MANY-BODY DISPERSION ENERGY: TRACE-LOG AND ZERO-POINT SUM

Result. For N polarizable molecules coupled as dipoles,

  E = (ħ/2π) ∫₀^∞ du Tr ln[1 − α(iu)T] = (ħ/2) Σ_p ω_p − (3ħ/2) Σ_i ω_i.

Here i runs over the N molecules and p over the 3N coupled modes. The second order in T is the London energy, the third the Axilrod–Teller–Muto energy. An infinite chain of identical molecules with spacing d becomes unstable at 4ζ(3)a/d³ = 1, where a is the static polarizability volume.

0. SET-UP AND CONVENTIONS

Model: molecules of a condensed process gas, each an isotropic charged oscillator at a fixed site. The coupling is instantaneous and of point-dipole form.

Dipoles: p_i is the SI dipole divided by √(4πε₀), f the SI field times √(4πε₀). Polarizabilities are then volumes:

  α_i(ω) = a_i ω_i²/(ω_i² − ω²),  α_i(iu) = a_i ω_i²/(ω_i² + u²).

Dipole tensor, with n the unit vector along the line i–j:

  T_ij = (3nnᵀ − 1)/r_ij³ for i ≠ j,  T_ii = 0.

The field at i is Σ_j T_ij p_j, and the coupling energy is V = −½ Σ_ij p_i·T_ij p_j.

Matrices are 3N × 3N. α, a and Ω are diagonal with entries α_i, a_i and ω_i, each repeated three times. Tr runs over all 3N components, tr over the three Cartesian ones. E is the ground-state energy minus its value at T = 0.

Stability premise: every eigenvalue of a^½ T a^½ lies below 1. The expansions in orders of T use the stronger premise that every eigenvalue lies between −1 and 1.

Two geometric traces serve both routes.

Pair: (3nnᵀ − 1)² = 3nnᵀ + 1, so tr(T_ij T_ji) = 6/r_ij⁶.

Triangle: let n₁, n₂, n₃ be the unit vectors met in going round it. Then

  tr Π(3nnᵀ − 1) = 3{9(n₁·n₂)(n₂·n₃)(n₃·n₁) − 3[(n₁·n₂)² + (n₂·n₃)² + (n₃·n₁)²] + 2}.

Each scalar product is minus the cosine of an interior angle. Write γ = cos θ₁ cos θ₂ cos θ₃. Since θ₁ + θ₂ + θ₃ = π, the squared cosines add up to 1 − 2γ. Hence

  tr(T_ij T_jk T_ki) = 3(−9γ − 3 + 6γ + 2)/(r_ij r_jk r_ki)³ = −3(1 + 3γ)/(r_ij r_jk r_ki)³.

Closed walks: since T_ii = 0, Tr T² has two walks per pair, and Tr T³ has six per triangle and none on a pair.

1. FIRST DERIVATION: NORMAL MODES

Step 1. Mass-one coordinates. An oscillator of static polarizability a_i has potential energy p_i²/(2a_i) and kinetic energy ṗ_i²/(2a_i ω_i²). Put p_i = ω_i √a_i x_i. Then

  H = ½ ẋᵀẋ + ½ xᵀCx,  C = Ω² − Ω a^½ T a^½ Ω.

C is real and symmetric. Since C = Ω(1 − a^½ T a^½)Ω, the stability premise makes it positive.

Step 2. Diagonalise. An orthogonal rotation of x and of its conjugate momenta keeps the commutators. It leaves 3N independent oscillators whose ω_p² are the eigenvalues of C. Each has ground-state energy ħω_p/2. At T = 0 the sum is (3ħ/2) Σ_i ω_i. Therefore

  E = (ħ/2) Σ_p ω_p − (3ħ/2) Σ_i ω_i.

Step 3. Turn frequencies into logarithms. For A, B > 0,

  ∫₀^∞ du ln[(u² + A²)/(u² + B²)] = π(A − B).

Proof: both sides vanish at A = B, and the A-derivative of the left side is 2 ∫₀^∞ du A/(u² + A²) = π. Pair the 3N coupled frequencies with the 3N uncoupled ones in any order and add:

  E = (ħ/2π) ∫₀^∞ du ln[det(u² + C)/det(u² + Ω²)].

Step 4. Reduce the determinant. Take out u² + Ω² and move factors cyclically, by det(1 − XY) = det(1 − YX):

  det(u² + C)/det(u² + Ω²) = det[1 − a^½ Ω(u² + Ω²)⁻¹Ω a^½ T] = det[1 − α(iu)T].

With ln det = Tr ln this is the trace-log form.

Step 5. Orders for identical molecules. With ω_i = ω₀ and a_i = a,

  E = (ħω₀/2) Tr[√(1 − aT) − 1],
  √(1 − x) = 1 − (1/2)x − (1/8)x² − (1/16)x³ − …

Order 1 vanishes because Tr T = 0.
Order 2: −(1/16) ħω₀ a² Tr T². A pair gives two walks of 6/r⁶ each, so E₂ = −(3/4) ħω₀ a²/r⁶, the London energy.
Order 3: −(1/2)(1/16) ħω₀ a³ Tr T³. A triangle gives six walks of −3(1 + 3γ)/(r₁₂r₂₃r₃₁)³ each, so

  E₃ = (9/16) ħω₀ a³ (1 + 3γ)/(r₁₂r₂₃r₃₁)³,

the Axilrod–Teller–Muto energy.

Step 6. Chain. In an infinite chain a mode has phase k per spacing. Along and across the chain,

  ω_L² = ω₀²[1 − (4a/d³) Σ_{n≥1} cos(nk)/n³],
  ω_T² = ω₀²[1 + (2a/d³) Σ_{n≥1} cos(nk)/n³].

The cosine sum lies between −ζ(3) and ζ(3) and reaches ζ(3) at k = 0. So the lowest ω_L² is ω₀²[1 − 4ζ(3)a/d³], while ω_T² ≥ ω₀²[1 − 2ζ(3)a/d³]. As d shrinks, the first frequency to reach zero is the longitudinal one at k = 0, when 4ζ(3)a/d³ = 1.

2. SECOND DERIVATION: RESPONSE AND COUPLING STRENGTH

Step 1. Scale the coupling. Replace V by λV with 0 ≤ λ ≤ 1. The stability premise holds for every such λ. The Hellmann–Feynman theorem for the normalised ground state gives

  dE/dλ = ⟨V⟩_λ = −½ Tr[T⟨ppᵀ⟩_λ].

Step 2. Response at strength λ. Each dipole follows the applied field plus the fields of the others:

  p = α(ω)(f + λTp), so p = χ_λ f with χ_λ = (1 − λαT)⁻¹α.

The Heisenberg equations of oscillators are linear, so this holds without approximation in the model.

Step 3. From response to fluctuation. The zero-temperature fluctuation–dissipation theorem reads

  ⟨ppᵀ⟩_λ = (ħ/π) ∫₀^∞ dω Im χ_λ(ω).

The causal χ_λ is analytic in the upper half-plane and falls as ω⁻². The contour turns onto ω = iu, where χ_λ is real:

  ⟨ppᵀ⟩_λ = (ħ/π) ∫₀^∞ du χ_λ(iu).

Step 4. Integrate over λ. Insert this in step 1 and use the cyclic property of the trace:

  dE/dλ = −(ħ/2π) ∫₀^∞ du Tr[(1 − λαT)⁻¹αT] = (ħ/2π) ∫₀^∞ du (d/dλ) Tr ln(1 − λαT).

From λ = 0 to 1,

  E = (ħ/2π) ∫₀^∞ du Tr ln[1 − α(iu)T].

Step 5. Recover the modes. The free motion of the dipoles is p̈ = −Mp with M = Ω²(1 − aT), so the eigenvalues of M are the ω_p². Multiplying out gives (u² + Ω²)[1 − α(iu)T] = u² + M. Hence

  D(u) = det[1 − α(iu)T] = Π_p(u² + ω_p²)/Π_i(u² + ω_i²)³.

Integrate ln D by parts. The boundary term u ln D vanishes at u = 0, where D > 0, and at infinity, where ln D falls at least as u⁻². Numerator and denominator have 3N factors each, so the constants cancel:

  ∫₀^∞ ln D du = −∫₀^∞ u (D′/D) du
   = ∫₀^∞ du [Σ_p 2ω_p²/(u² + ω_p²) − 3 Σ_i 2ω_i²/(u² + ω_i²)]
   = π(Σ_p ω_p − 3 Σ_i ω_i).

Times ħ/2π, this is the zero-point form.

Step 6. Orders for unlike molecules. Use ln(1 − x) = −x − x²/2 − x³/3 − …
Order 2, pair i, j:

  E₂ = −C₆/r⁶,  C₆ = (3ħ/π) ∫₀^∞ α_i(iu) α_j(iu) du = (3/2) ħ a_i a_j ω_i ω_j/(ω_i + ω_j).

Order 3, triangle i, j, k:

  E₃ = C₉(1 + 3γ)/(r_ij r_jk r_ki)³,  C₉ = (3ħ/π) ∫₀^∞ α_i(iu) α_j(iu) α_k(iu) du.

For identical molecules C₆ = (3/4)ħω₀a² and C₉ = (9/16)ħω₀a³, as in the first derivation.

Step 7. Chain. Apply a uniform static field f along an infinite chain. Every dipole is the same, and

  p = a[f + 4ζ(3)p/d³], so p = af/[1 − 4ζ(3)a/d³].

The response diverges at 4ζ(3)a/d³ = 1. No other pattern diverges earlier. For any bounded longitudinal field, max|p| ≤ a max|f| + [4ζ(3)a/d³] max|p|, which bounds p below the threshold. For transverse fields 2ζ(3) replaces 4ζ(3).

3. BOTH FORMS ON A ROW OF THREE

Take three identical model molecules in a row, with assumed values a = 10 Å³, ħω₀ = 10 eV and d = 4.5 Å. The results are the model's.

  Chain parameter 4ζ(3)a/d³: 0.528
  Critical spacing of the infinite chain: 3.64 Å
  Zero-point form: E = −188.4 meV
  Trace-log form: E = −188.4 meV
  Order 2, three pairs: −182.1 meV
  Order 3, one triangle: −1.86 meV
  Orders 4 and above: −4.53 meV

On a line γ = −1, so 1 + 3γ is negative and the three-body term is attractive. In this row the orders from 4 on together exceed order 3 in magnitude.

The energy of the higher orders relative to order 2 is plotted against the spacing d of the three molecules, with a = 10 Å³ and ħω₀ = 10 eV held fixed. At wide spacing order 3 is the larger correction. As the row closes up, the orders from 4 on grow faster and overtake it before d = 4.5 Å is reached.

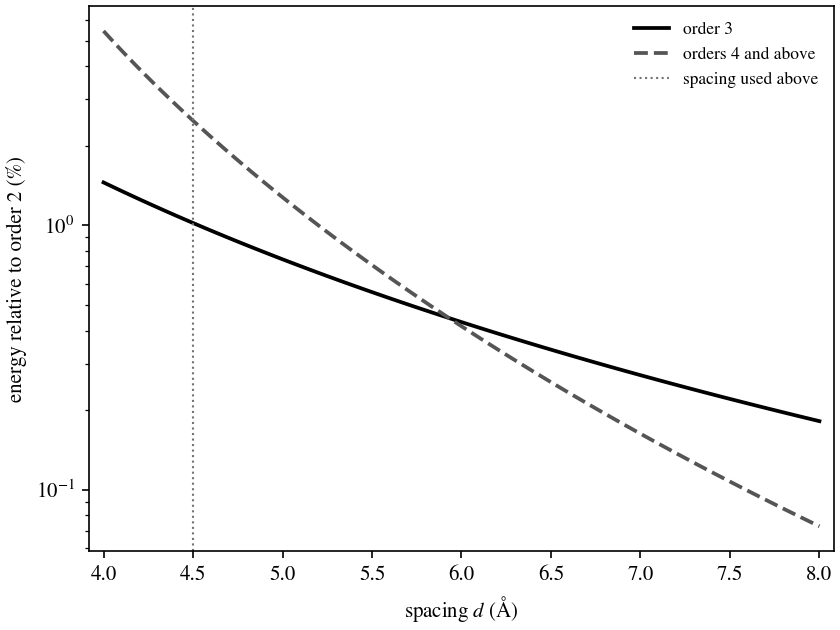

4. WHAT EACH ROUTE ASSUMES

Both routes: fixed sites, isotropic oscillators, instantaneous point-dipole coupling, the ground state, and stability.

First route:
– A Hamiltonian quadratic in coordinates and momenta, so that an orthogonal rotation separates it.
– A positive matrix C at full coupling. No intermediate coupling strength enters.
– The zero-point form comes first; the trace-log follows from an integral and a determinant identity.

Second route:
– The Hellmann–Feynman theorem at every λ from 0 to 1, hence a stable ground state along the whole path.
– Linear, causal response and the zero-temperature fluctuation–dissipation theorem.
– The closure p = α(f + λTp). For oscillators it follows from the equations of motion. If it is instead postulated at every λ for another causal α_i(ω) that falls as ω⁻², with χ_λ causal as well, steps 1 to 4 stand unchanged.
– The oscillator form of α_i enters in step 5, where the trace-log becomes a sum over 3N modes.